# Centre temperature of a suddenly heated disc

## Result

A half-space $z\ge 0$ is at uniform temperature. From $t=0$ a constant, uniform heat flux $q$ enters through the disc $r<a$ of its surface, and the rest of the surface is insulated. The temperature rise at the centre of the disc is

$$
\theta(t)=\frac{2q\sqrt{\alpha t}}{k}\left[\frac{1}{\sqrt\pi}-\operatorname{ierfc}\!\left(\frac{a}{2\sqrt{\alpha t}}\right)\right].
$$

Its early and late asymptotes are

$$
\theta_{\rm early}=\frac{2q}{k}\sqrt{\frac{\alpha t}{\pi}},\qquad
\theta_\infty=\frac{qa}{k},
$$

and they cross at

$$
t_\times=\frac{\pi a^2}{4\alpha}.
$$

The thermal impedance of the centre, defined as rise per unit power, is $Z(t)=\theta(t)/(\pi a^2 q)$. It tends to $1/(\pi k a)$.

## Premises and conventions

1. The conductivity $k$ and the heat capacity per volume $C$ are constant and isotropic. The diffusivity is $\alpha=k/C$.
2. The rise $\theta$ obeys $\partial\theta/\partial t=\alpha\nabla^2\theta$ for $z>0$ and vanishes at $t=0$.
3. The coordinate $z$ points into the solid. By Fourier's law, $-k\,\partial\theta/\partial z=q$ on the disc and $0$ on the surface outside it.
4. The rise and its gradient decay at large distance, and their squares are integrable over the half-space.

The error functions are

$$
\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_x^\infty e^{-u^2}du,\qquad
\operatorname{ierfc}x=\int_x^\infty \operatorname{erfc}s\,ds=\frac{e^{-x^2}}{\sqrt\pi}-x\operatorname{erfc}x .
$$

The last form follows because its derivative is $-\operatorname{erfc}x$ and it vanishes as $x\to\infty$. Throughout, $x=a/(2\sqrt{\alpha t})$.

## Proof

### Step 1: the response to a surface pulse

Let unit energy be released at a surface point at time zero. At distance $R$ from that point and age $\tau$, the rise per unit energy is

$$
G(R,\tau)=\frac{2}{C\,(4\pi\alpha\tau)^{3/2}}\;e^{-R^2/(4\alpha\tau)} .
$$

Three properties justify this form.

- **Heat equation.** Differentiation gives
$$
\frac{\partial G}{\partial\tau}=G\left(\frac{R^2}{4\alpha\tau^2}-\frac{3}{2\tau}\right)
=\alpha\,\frac{1}{R^2}\frac{\partial}{\partial R}\left(R^2\frac{\partial G}{\partial R}\right).
$$
- **Insulated surface.** Since $\partial G/\partial z=-zG/(2\alpha\tau)$, the normal derivative is zero at $z=0$ for $\tau>0$.
- **Unit energy.** A half-space contains half of each spherical shell, so its energy is
$$
C\int_0^\infty 2\pi R^2\,G\,dR=1 .
$$

As $\tau\to0$, $G$ vanishes at every $R>0$, so this energy is concentrated at the source point. The factor 2 in $G$ accounts for the energy entering a half-space instead of a full space.

### Step 2: superposition over the disc and over time

The equation is linear. An area element $dA'$ receives energy $q\,dA'\,d\tau$ in the interval $d\tau$, and hence

$$
\theta(\mathbf r,t)=q\int_0^t d\tau\int_{\rm disc}G(|\mathbf r-\mathbf r'|,\tau)\,dA' .
$$

For $z>0$ every distance $R$ is at least $z$, so $G\to0$ as $\tau\to0$. Differentiation in $t$ therefore gives

$$
\frac{\partial\theta}{\partial t}=q\int_{\rm disc}G(R,t)\,dA'
=q\int_0^t d\tau\int_{\rm disc}\frac{\partial G}{\partial\tau}\,dA'=\alpha\nabla^2\theta .
$$

### Step 3: the flux condition

Take a point at depth $z$ below a surface point $S$ that is not on the rim. Consider first sources covering the whole plane outside a circle of radius $\delta$ about $S$. With $b^2=z^2+\delta^2$ and $k/C=\alpha$, their contribution to $-k\,\partial\theta/\partial z$ is

$$
q\int_0^t\frac{kz}{2\alpha\tau}\int_\delta^\infty 2\pi r'\,G\,dr'\,d\tau
=\frac{qz}{2\sqrt{\pi\alpha}}\int_0^t\tau^{-3/2}e^{-b^2/(4\alpha\tau)}d\tau
=q\,\frac{z}{b}\operatorname{erfc}\!\left(\frac{b}{2\sqrt{\alpha t}}\right).
$$

The last equality uses $u=b/(2\sqrt{\alpha\tau})$, for which $\tau^{-3/2}d\tau=-(4\sqrt\alpha/b)\,du$.

For fixed $\delta>0$ this contribution tends to zero as $z\to0$. For $\delta=0$ it tends to $q$. Sources within distance $\delta$ of $S$ thus supply the entire limit $q$. Choose $\delta$ smaller than the distance from $S$ to the rim. If $S$ lies inside the disc, all these near sources are present and the flux is $q$. If $S$ lies outside, none is present and the flux is zero. All contributions are non-negative, so removing some of the distant sources leaves their limit at zero. Premise 3 is satisfied.

### Step 4: initial condition and uniqueness

Extending the disc to the full plane can only increase the integral for $\theta$, because $G>0$. The plane integral of $G$ at age $\tau$ is at most $1/(C\sqrt{\pi\alpha\tau})$, so

$$
0\le\theta\le\frac{q}{C\sqrt{\pi\alpha}}\int_0^t\tau^{-1/2}d\tau=\frac{2q}{k}\sqrt{\frac{\alpha t}{\pi}} ,
$$

which vanishes as $t\to0$.

Let $w$ be the difference of two solutions. It has zero initial value and zero surface flux. Multiplying its heat equation by $Cw$ and integrating by parts gives

$$
\frac{d}{dt}\int\frac{C}{2}\,w^2\,dV=-k\int|\nabla w|^2\,dV\le0 .
$$

The boundary terms vanish by the zero flux and by premise 4. The integral of $w^2$ starts at zero and cannot grow, so $w=0$ and the constructed solution is the one sought.

### Step 5: the disc integral at the centre

At the centre, $R=r'$. The integration over rings gives

$$
\int_0^a 2\pi r'\,G(r',\tau)\,dr'
=\frac{2}{C(4\pi\alpha\tau)^{3/2}}\,4\pi\alpha\tau\left(1-e^{-a^2/(4\alpha\tau)}\right)
=\frac{1-e^{-a^2/(4\alpha\tau)}}{C\sqrt{\pi\alpha\tau}} .
$$

With $1/C=\alpha/k$,

$$
\theta(t)=\frac{q}{k}\sqrt{\frac{\alpha}{\pi}}\int_0^t\frac{1-e^{-a^2/(4\alpha\tau)}}{\sqrt\tau}\,d\tau .
$$

### Step 6: the time integral

The first term integrates to $2\sqrt t$. In the second, put $u=a/(2\sqrt{\alpha\tau})$. Then $\tau^{-1/2}d\tau=2\,d(\sqrt\tau)=-(a/\sqrt\alpha)\,u^{-2}du$, and integration by parts gives

$$
\int_0^t\frac{e^{-a^2/(4\alpha\tau)}}{\sqrt\tau}d\tau
=\frac{a}{\sqrt\alpha}\int_x^\infty\frac{e^{-u^2}}{u^2}du
=\frac{a}{\sqrt\alpha}\left[\frac{e^{-x^2}}{x}-\sqrt\pi\,\operatorname{erfc}x\right]
=\frac{a\sqrt\pi}{x\sqrt\alpha}\operatorname{ierfc}x .
$$

Since $a/(x\sqrt\alpha)=2\sqrt t$, this equals $2\sqrt{\pi t}\,\operatorname{ierfc}x$. Subtracting it from $2\sqrt t$ and multiplying by the prefactor gives the stated formula for $\theta(t)$.

### Step 7: asymptotes and their crossing

Because $\operatorname{ierfc}0=1/\sqrt\pi$ and $2\sqrt{\alpha t}=a/x$, the result can be written as an average:

$$
\frac{\theta}{\theta_\infty}=\frac1x\left[\frac1{\sqrt\pi}-\operatorname{ierfc}x\right]=\frac1x\int_0^x\operatorname{erfc}s\,ds .
$$

The function $\operatorname{erfc}$ decreases, so its average over $[0,x]$ rises as $x$ falls. The centre temperature therefore rises steadily with time.

**Early times, $x\to\infty$.** Division by the early asymptote gives $\theta/\theta_{\rm early}=1-\sqrt\pi\,\operatorname{ierfc}x$. From the closed form, $0<\sqrt\pi\,\operatorname{ierfc}x<e^{-x^2}$, so the ratio tends to 1 and the relative deficit is below $e^{-a^2/(4\alpha t)}$.

**Late times, $x\to0$.** Since $e^{-u^2}\le1$, the bounds $1-2s/\sqrt\pi\le\operatorname{erfc}s\le1$ hold for $s\ge0$. Averaging them gives

$$
1-\frac{a}{2\sqrt{\pi\alpha t}}\le\frac{\theta}{\theta_\infty}\le1 .
$$

Hence $\theta\to qa/k$. The expansion $\operatorname{ierfc}x=1/\sqrt\pi-x+x^2/\sqrt\pi+\dots$ shows that the lower bound is also the leading correction: the remaining deficit falls as $t^{-1/2}$.

**Crossing.** Equating the asymptotes gives $2\sqrt{\alpha t/\pi}=a$, hence $t_\times=\pi a^2/(4\alpha)$ and $x=1/\sqrt\pi$. The rise at that moment is

$$
\frac{\theta(t_\times)}{\theta_\infty}=1-\sqrt\pi\,\operatorname{ierfc}\!\left(\frac1{\sqrt\pi}\right),
$$

which equals 0.698. This fraction does not depend on the material, the radius or the flux. $\square$

## Illustration: a laser spot on germanium

A laser spot of diameter 5 µm delivers an absorbed power of 10 mW to a thick germanium crystal. The model takes the absorbed flux as uniform over the spot and deposited at the surface. The conductivity is 58 W/(m K) (compiled value, Ioffe Institute). The heat capacity per volume is an assumed parameter, 1.7 × 10⁶ J/(m³ K), so the times and transient temperatures below belong to the model.

The inputs give:

- radius $a$ = 2.50 µm;
- flux $q=P/(\pi a^2)$ = 5.09 × 10⁸ W/m²;
- diffusivity $\alpha=k/C$ = 3.41 × 10⁻⁵ m²/s;
- steady centre rise $\theta_\infty=qa/k$ = 22.0 K;
- steady impedance $1/(\pi ka)$ = 2200 K/W;
- crossing time $t_\times$ = 144 ns.

| $t$ (ns) | $x$ | $\theta_{\rm early}$ (K) | $\theta$ (K) | $\theta/\theta_\infty$ |
|---|---|---|---|---|
| 10 | 2.14 | 5.79 | 5.78 | 0.263 |
| 100 | 0.677 | 18.3 | 14.2 | 0.645 |
| 144 | 0.564 | 22.0 | 15.3 | 0.698 |
| 1000 | 0.214 | 57.9 | 19.3 | 0.880 |
| 10000 | 0.0677 | 183 | 21.1 | 0.962 |

Solving $\theta/\theta_\infty=9/10$ gives $x$ = 0.178, which corresponds to $t$ = 1440 ns, or 10.0 times $t_\times$. The crossing time marks the change from planar to spreading heat flow, while the slow $t^{-1/2}$ approach sets the much longer time needed to come within one tenth of the steady rise.

The centre rise bends away from the early asymptote before $t_\times$ and passes below the point where the two asymptotes cross, reaching 15.3 K there instead of 22.0 K. Plotted on logarithmic axes are $\theta$, $\theta_{\rm early}$ and $\theta_\infty$ against time for the germanium crystal, with the spot diameter fixed at 5 µm, the absorbed power at 10 mW, and $k$ and $C$ as above.

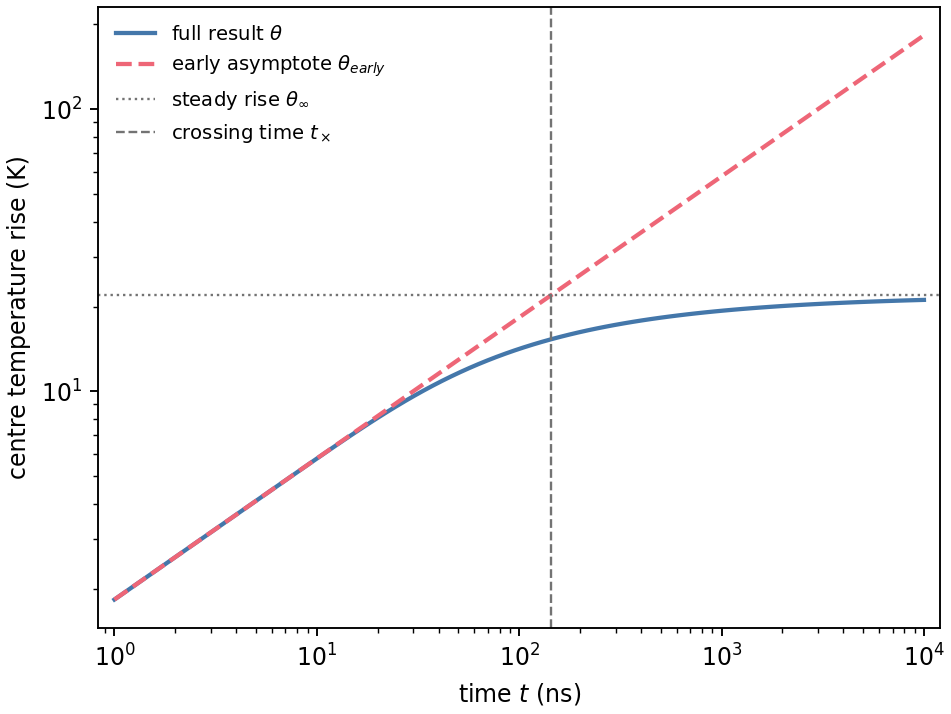

